\section*{Twin angles and closure gap of cyclically twinned tin}

\subsection*{Problem}

A solder grain of pure $\beta$-Sn at room temperature is modelled as a tetragonal crystal with assumed lattice parameters $a = 0.583$~nm and $c = 0.318$~nm. Six sectors of this crystal meet along one line parallel to $[010]$. Each sector is the mirror image of its neighbour in a twin plane that contains this line. One ring uses $\{101\}$ planes, another ring $\{301\}$ planes. All sectors have the radius $R = 50$~$\mu$m, measured from the common line.

\begin{enumerate}
\item[(a)] Find the angle at which the $c$-axes meet across each kind of twin boundary.
\item[(b)] Find the angular gap or overlap that six undeformed sectors leave. Can another number of sectors close the ring?
\item[(c)] How far apart are the two unmatched edges at the radius $R$?
\item[(d)] The ring is now filled without strain: one sector is extended into the gap, or trimmed to remove the overlap. At what angle do the $c$-axes meet across the last boundary?
\item[(e)] Which axial ratio $c/a$ would close each ring? What stretch along $c$, at fixed $a$, would produce it?
\end{enumerate}

\subsection*{Conventions and premises}

\begin{itemize}
\item Miller indices refer to the tetragonal cell with edges $a, a, c$. The axes are $x \parallel [100]$, $y \parallel [010]$, $z \parallel [001]$.
\item A $c$-axis is a line without a sense. The angle between two $c$-axes therefore lies between $0$ and $\pi/2$.
\item From each family, the planes that contain $[010]$ are used. All twin boundaries are flat.
\item In (a) to (d) the sectors are rigid. They keep the lattice parameters $a$ and $c$.
\item The mismatch $\gamma$ is positive for a gap and negative for an overlap.
\item Printed values are rounded; each is calculated from unrounded ones.
\end{itemize}

The results are those of the model with the assumed $a$ and $c$. The angles depend on these two lengths through the axial ratio alone:
\begin{equation}
r = \frac{c}{a} = \frac{0.318\ \mathrm{nm}}{0.583\ \mathrm{nm}} = 0.5455.
\end{equation}

\subsection*{(a) Angle between the $c$-axes}

The plane $(h0l)$ through the origin obeys
\begin{equation}
\frac{h x}{a} + \frac{l z}{c} = 0 .
\end{equation}
It cuts the $xz$ plane in a line, its trace, along the vector $(x,z) = (la, -hc)$. For positive $h$ and $l$, the acute angle $\psi$ between this trace and the $c$-axis follows from the two components:
\begin{equation}
\tan\psi = \frac{l a}{h c}.
\end{equation}
Reflection in the plane leaves the trace in place and carries the $c$-axis to the other side of it, again at the angle $\psi$. The old and the new axis enclose $2\psi$ on one side and $\pi - 2\psi$ on the other. The angle between the lines is the smaller of the two:
\begin{equation}
\omega = \min(2\psi,\ \pi - 2\psi).
\end{equation}

\textbf{Twin on $\{101\}$.} Here $\tan\psi = a/c$. Since $c < a$, $\psi$ exceeds $\pi/4$, and the second expression applies. With $\pi/2 - \arctan(a/c) = \arctan(c/a)$,
\begin{equation}
\omega_{101} = 2\arctan\frac{c}{a} = 0.9987\ \mathrm{rad} = 57.22^\circ .
\end{equation}

\textbf{Twin on $\{301\}$.} Here $\tan\psi = a/(3c)$. Since $a < 3c$, $\psi$ is below $\pi/4$, and the first expression applies:
\begin{equation}
\omega_{301} = 2\arctan\frac{a}{3c} = 1.0971\ \mathrm{rad} = 62.86^\circ .
\end{equation}

\textbf{Check with vectors.} The plane normal is parallel to $(h/a,\ l/c)$. For a unit vector $\hat{\mathbf c}$ along $z$ and its mirror image $\hat{\mathbf c}'$,
\begin{equation}
\hat{\mathbf c}\cdot\hat{\mathbf c}' = 1 - \frac{2(l/c)^2}{(h/a)^2 + (l/c)^2}
= \frac{(h/a)^2 - (l/c)^2}{(h/a)^2 + (l/c)^2} = \cos 2\psi .
\end{equation}
The magnitude of this product is $\cos\omega$. It gives the same two angles.

\subsection*{(b) Mismatch of six sectors}

First, the sector angle. In one crystal the equivalent planes $(h0l)$ and $(h0\bar l)$ have traces at $\pm\psi$ from the $c$-axis. They bound wedges of angle $2\psi$ about $\pm c$ and wedges of angle $\pi - 2\psi$ about $\pm a$. The acute wedge has the angle $\omega$ found in (a). Its bisector is
\begin{itemize}
\item the $a$-axis for $\{101\}$,
\item the $c$-axis for $\{301\}$.
\end{itemize}

Next, the step from one sector to the next. The tetragonal lattice is symmetric under reflection in the plane that contains the bisector and $[010]$. Reflect first in this plane, which changes nothing, and then in the sector's edge, which lies at $\omega/2$ from it. Two reflections in planes at an angle $\omega/2$ make a rotation by $\omega$. The neighbouring sector is thus the first one turned by $\omega$ about $[010]$, lattice and edges together.

Six sectors fill the angle $6\omega$. What is missing from a full turn is
\begin{equation}
\gamma = 2\pi - 6\omega .
\end{equation}
For the two rings,
\begin{align}
\gamma_{101} &= 2\pi\ \mathrm{rad} - 6 \times 0.9987\ \mathrm{rad} = 0.2910\ \mathrm{rad} = 16.67^\circ , \\
\gamma_{301} &= 2\pi\ \mathrm{rad} - 6 \times 1.0971\ \mathrm{rad} = -0.2994\ \mathrm{rad} = -17.15^\circ .
\end{align}
The $\{101\}$ ring has a gap, the $\{301\}$ ring an overlap.

\textbf{Other numbers of sectors.} Closure in one turn needs a whole number $n = 2\pi/\omega$. The model gives
\begin{equation}
\frac{2\pi}{\omega_{101}} = 6.29, \qquad
\frac{2\pi}{\omega_{301}} = 5.73.
\end{equation}
The first lies between 6 and 7, the second between 5 and 6. No whole number of undeformed sectors closes either ring.

\subsection*{(c) Distance at the rim}

The two unmatched edges start at the common line and enclose $|\gamma|$. Their ends at radius $R$ form an isosceles triangle with that line. Halving the triangle gives the distance
\begin{equation}
d = 2R\sin\frac{|\gamma|}{2} .
\end{equation}
Hence
\begin{align}
d_{101} &= 2 \times 50\ \mu\mathrm{m} \times \sin\!\left(\frac{16.67^\circ}{2}\right) = 14.5\ \mu\mathrm{m}, \\
d_{301} &= 2 \times 50\ \mu\mathrm{m} \times \sin\!\left(\frac{17.15^\circ}{2}\right) = 14.9\ \mu\mathrm{m}.
\end{align}
The first is the width of an opening, the second the width of a doubly covered strip. Both grow in proportion to $R$, because $\gamma$ does not depend on $R$.

\subsection*{(d) The last boundary}

Number the sectors 1 to 6. Sector 6 is turned by $5\omega$ against sector 1. Extending or trimming a sector moves its edge but does not turn its lattice. Across the boundary between sectors 6 and 1, the remaining rotation to a full turn is
\begin{equation}
\omega' = 2\pi - 5\omega = \omega + \gamma .
\end{equation}
The last boundary takes up the whole mismatch:
\begin{align}
\omega'_{101} &= 57.22^\circ + 16.67^\circ = 73.90^\circ , \\
\omega'_{301} &= 62.86^\circ - 17.15^\circ = 45.70^\circ .
\end{align}
Both values lie between $0$ and $\pi/2$, so they are the angles between the $c$-axes. Since $\gamma \neq 0$, each differs from the $\omega$ of its ring. The filled ring therefore has five boundaries that obey its twin law and one that does not.

\subsection*{(e) Axial ratio for closure}

Closure with six sectors requires $\omega = \pi/3$. The two rings give
\begin{align}
\{101\}:&\quad \arctan r = \frac{\pi}{6} \ \Rightarrow\ r = \frac{1}{\sqrt3}, \\
\{301\}:&\quad \arctan\frac{1}{3r} = \frac{\pi}{6} \ \Rightarrow\ \frac{1}{3r} = \frac{1}{\sqrt3} \ \Rightarrow\ r = \frac{1}{\sqrt3}.
\end{align}
Both rings close at the same ratio,
\begin{equation}
r_0 = \frac{1}{\sqrt3} = 0.5774.
\end{equation}
At fixed $a$, the $c$ parameter would have to become
\begin{equation}
c_0 = \frac{a}{\sqrt3} = \frac{0.583\ \mathrm{nm}}{\sqrt3} = 0.3366\ \mathrm{nm}.
\end{equation}
The stretch of each sector along its own $c$-axis is
\begin{equation}
\varepsilon = \frac{c_0 - c}{c} = \frac{0.3366\ \mathrm{nm} - 0.318\ \mathrm{nm}}{0.318\ \mathrm{nm}} = 0.0585 ,
\end{equation}
or 5.85 per cent. The same stretch shuts the gap of one ring and removes the overlap of the other.

The mismatch $\gamma$ of the $\{101\}$ ring is compared with that of the $\{301\}$ ring in the figure, for six sectors and a varying axial ratio $r$. At the assumed ratio $r = 0.5455$ the first ring has a gap and the second an overlap. The two curves meet at zero mismatch at $r_0 = 0.5774$, and beyond it gap and overlap change places.

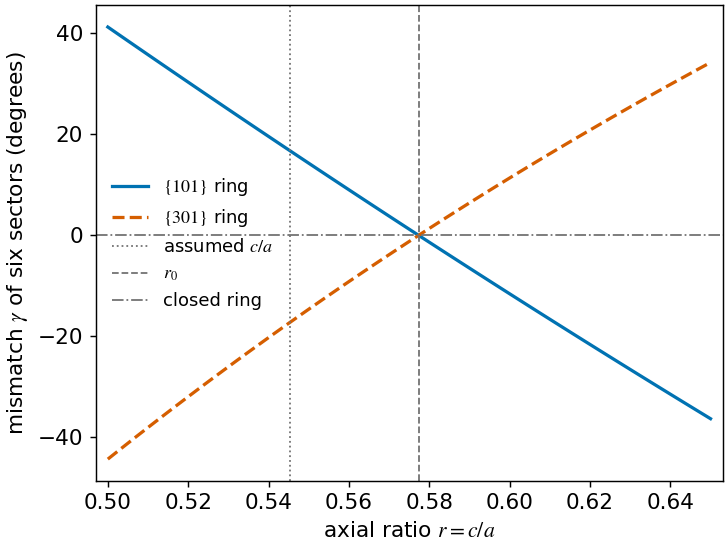

\textbf{Why the mismatches have opposite signs.} As $r$ rises, $\omega_{101}$ grows and $\omega_{301}$ shrinks. At $r_0$ the slopes are
\begin{equation}
\frac{d\gamma_{101}}{dr} = -\frac{12}{1+r_0^2} = -9, \qquad
\frac{d\gamma_{301}}{dr} = \frac{36}{1+9r_0^2} = 9 .
\end{equation}
To first order in $r_0 - r$, the gap and the overlap both have the size
\begin{equation}
9\,(r_0 - r)\ \mathrm{rad} = 0.2871\ \mathrm{rad} = 16.45^\circ .
\end{equation}

\textbf{Which is larger?} The addition theorem for the tangent gives
\begin{equation}
\tan\frac{\omega_{101}+\omega_{301}}{2}
= \frac{r + \frac{1}{3r}}{1 - \frac13}
= \frac32\left(r + \frac{1}{3r}\right),
\end{equation}
and completing the square gives
\begin{equation}
r + \frac{1}{3r} = \frac{2}{\sqrt3} + \frac{1}{r}\left(r - \frac{1}{\sqrt3}\right)^2 \ \ge\ \frac{2}{\sqrt3}.
\end{equation}
The tangent is thus at least $\sqrt3$, and $\omega_{101} + \omega_{301} \ge 2\pi/3$. Consequently
\begin{equation}
-\gamma_{301} - \gamma_{101} = 6(\omega_{101} + \omega_{301}) - 4\pi \ \ge\ 0 .
\end{equation}
The overlap exceeds the gap, here by 0.48$^\circ$.

\subsection*{Results}

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & $\{101\}$ ring & $\{301\}$ ring \\
\hline
Angle between $c$-axes, $\omega$ & 57.22$^\circ$ & 62.86$^\circ$ \\
Mismatch of six sectors, $\gamma$ & 16.67$^\circ$ & $-$17.15$^\circ$ \\
Distance at the rim, $d$ & 14.5~$\mu$m & 14.9~$\mu$m \\
Angle across last boundary, $\omega'$ & 73.90$^\circ$ & 45.70$^\circ$ \\
Axial ratio for closure, $r_0$ & 0.5774 & 0.5774 \\
\hline
\end{tabular}
\end{center}